## Two noise values, one closed form

An SRAM cell powers up to a bit $b$ set by two voltages: its fixed mismatch $m$ and the noise $n$ present at the decision. The smallest model that shows how much fresh randomness an array yields lets the noise take two values. It has a closed solution, and the same reduction then gives the coefficient for Gaussian noise.

### Premises and conventions

- The supply ramp is taken to be so fast that a single noise value $n$ acts during the decision. The cell reads $b=1$ if $m+n>0$ and $b=0$ if $m+n<0$.
- The mismatch is Gaussian across the array, with zero mean and standard deviation $\sigma_m$. It stays the same from one power-up to the next.
- The noise is drawn afresh at each power-up, independently for each cell and independently of $m$. Its distribution is symmetric about zero, with standard deviation $\sigma_n$.
- The noise ratio is $r=\sigma_n/\sigma_m=0.1$. With an assumed $\sigma_m=30$ mV, this means $\sigma_n=3.0$ mV.

Let $p(m)$ be the probability of $b=1$ for a cell of known mismatch $m$. Its min-entropy, in bits, is

$$
H(m)=-\log_2\max\bigl[p(m),\,1-p(m)\bigr].
$$

The yield per cell, $h$, is the average of $H(m)$ over the mismatch distribution. The order of operations matters. If $m$ is unknown, the symmetry of $m+n$ makes $b=0$ and $b=1$ equally likely, and a single cell appears to give 1 bit. Most of that uncertainty can be about $m$, which does not change at the next power-up. Fixing $m$ first counts the fresh part.

### Solving the two-value model

Let $n=+\sigma_n$ or $n=-\sigma_n$, each with probability $1/2$. The standard deviation of this noise is $\sigma_n$, as required. There are three kinds of cell:

| Mismatch | Bit at power-up | $p(m)$ | $H(m)$ in bits |
|---|---|---|---|
| $m<-\sigma_n$ | 0 for both noise values | 0 | 0 |
| $-\sigma_n<m<\sigma_n$ | follows the sign of $n$ | $1/2$ | 1 |
| $m>\sigma_n$ | 1 for both noise values | 1 | 0 |

The boundaries $m=\pm\sigma_n$ have zero probability. The yield is therefore the fraction of cells in the middle row:

$$
h_2=\int_{-\sigma_n}^{\sigma_n}\frac{e^{-m^2/2\sigma_m^2}}{\sqrt{2\pi}\,\sigma_m}\,dm
=\operatorname{erf}\!\left(\frac{r}{\sqrt2}\right).
$$

This holds for every $r>0$. Its expansion for small $r$ is

$$
h_2=\sqrt{\frac{2}{\pi}}\;r\left(1-\frac{r^2}{6}+\dots\right).
$$

The factor $r$ has a direct meaning: the window of useful cells has width $2\sigma_n$, and the mismatch density at its centre is $1/(\sqrt{2\pi}\,\sigma_m)$. Their product is the leading term.

For $r=0.1$ the closed form gives $h_2=0.07966$ bit per cell, and the leading term gives 0.07979 bit.

### The general statement

For any symmetric noise, measure the mismatch in units of the noise, $x=|m|/\sigma_n$, and write $g(x)$ for the min-entropy of a cell at that $x$. Both signs of $m$ contribute equally, so

$$
h=\sqrt{\frac{2}{\pi}}\;r\int_0^\infty g(x)\,e^{-r^2x^2/2}\,dx .
$$

Define

$$
K=\int_0^\infty g(x)\,dx,\qquad L=\int_0^\infty x^2g(x)\,dx .
$$

When both integrals are finite, the inequalities $1-u\le e^{-u}\le1$ for $u\ge0$ give

$$
\sqrt{\frac{2}{\pi}}\;rK\,(1-\varepsilon)\le h\le\sqrt{\frac{2}{\pi}}\;rK ,
\qquad \varepsilon=\frac{r^2}{2}\,\frac{L}{K} .
$$

Hence $h\to\sqrt{2/\pi}\,K\,r$ as $r\to0$. The shape of the noise enters this limit through the number $K$.

**Two-value noise.** Here $g=1$ for $x<1$ and $g=0$ for $x>1$. This gives $K=1$ and $L=1/3$, in agreement with the expansion above.

**Gaussian noise.** A cell at $x$ takes its preferred state with probability

$$
\Phi(x)=\frac12\left[1+\operatorname{erf}\!\left(\frac{x}{\sqrt2}\right)\right],
\qquad g(x)=-\log_2\Phi(x).
$$

Numerical integration gives $K=0.6889$ and $L=0.410$. The yield for $\sigma_n\ll\sigma_m$ is then

$$
h_G\simeq 0.550\,\frac{\sigma_n}{\sigma_m}\ \text{bit per cell}.
$$

### Comparison at the given ratio

| Quantity | Two-value noise | Gaussian noise |
|---|---:|---:|
| $K$ | 1 | 0.6889 |
| Coefficient of $r$ | 0.7979 | 0.5497 |
| Leading term, bit per cell | 0.07979 | 0.05497 |
| Full integral, bit per cell | 0.07966 | 0.05481 |
| Bound on the relative error, $\varepsilon$, in percent | 0.17 | 0.30 |

The error in the last row is taken relative to the leading term. Both models share the linear law and differ in its coefficient.

The plot below shows the yield per cell against the noise ratio $r$ for both kinds of noise, with each leading term as a straight line. Each full curve starts along its line and falls below it as $r$ grows. The two-value yield stays above the Gaussian one over the plotted range.

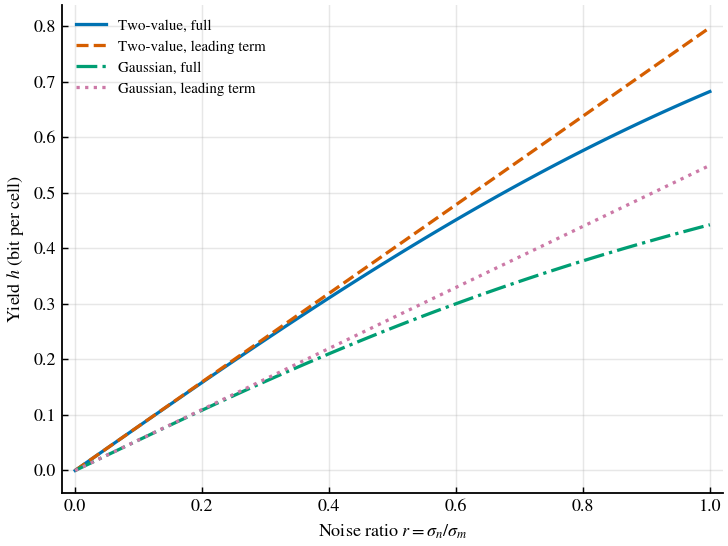

### Why the two-value coefficient is larger

Let $q(x)$ be the probability that the noise overturns a cell's preference. For symmetric noise, $q(x)=P(n>x\sigma_n)\le1/2$, apart from isolated values of $x$ that do not affect the integral. Then $g=-\log_2(1-q)$.

This function of $q$ is convex. It equals 0 at $q=0$ and 1 at $q=1/2$, so it lies on or below the chord $2q$ between those points. Integrating the chord gives

$$
K\le2\int_0^\infty P(n>x\sigma_n)\,dx=\frac{\langle|n|\rangle}{\sigma_n}\le1 .
$$

The last step is the Cauchy–Schwarz inequality. Two-value noise turns both inequalities into equalities: $q$ is either $1/2$ or 0, and $|n|$ is constant. The smallest model thus gives the largest leading coefficient that symmetric noise of a given $\sigma_n$ can have.

Gaussian noise loses in both steps. Its mean absolute value is $\sqrt{2/\pi}\,\sigma_n=0.798\,\sigma_n$. The curvature of the logarithm supplies a further factor of 0.863. The product of the two factors is $K=0.689$.

### Which cells carry the yield

In the two-value model, cells with $|m|<\sigma_n$ supply the whole yield. Gaussian noise replaces this sharp edge by a smooth one. At $r=0.1$, cells with $|m|<2\,\sigma_n$ make up 15.9 percent of the array in expectation and supply 98.3 percent of its mean min-entropy. The contributing mismatch is thus of order $\sigma_n$, here a few millivolts in the assumed array.

### From one cell to an array

For fixed mismatches, independent noise makes the cell bits independent. The probability of the likeliest array pattern is then the product of the likeliest single-bit probabilities, and the min-entropies add. An array of $N$ cells has the mean yield

$$
\langle H_{\text{array}}\rangle=Nh .
$$

For $N=65536$ cells, this is 5220 bits with two-value noise and 3590 bits with Gaussian noise.

**Exercise.** How many cells give a mean min-entropy of at least 256 bits at $r=0.1$?

**Solution.** The condition is $N\ge 256/h$, rounded up to a whole cell. Two-value noise requires 3214 cells and Gaussian noise requires 4671. These counts set the mean over arrays; the yield of one particular array depends on its own mismatches.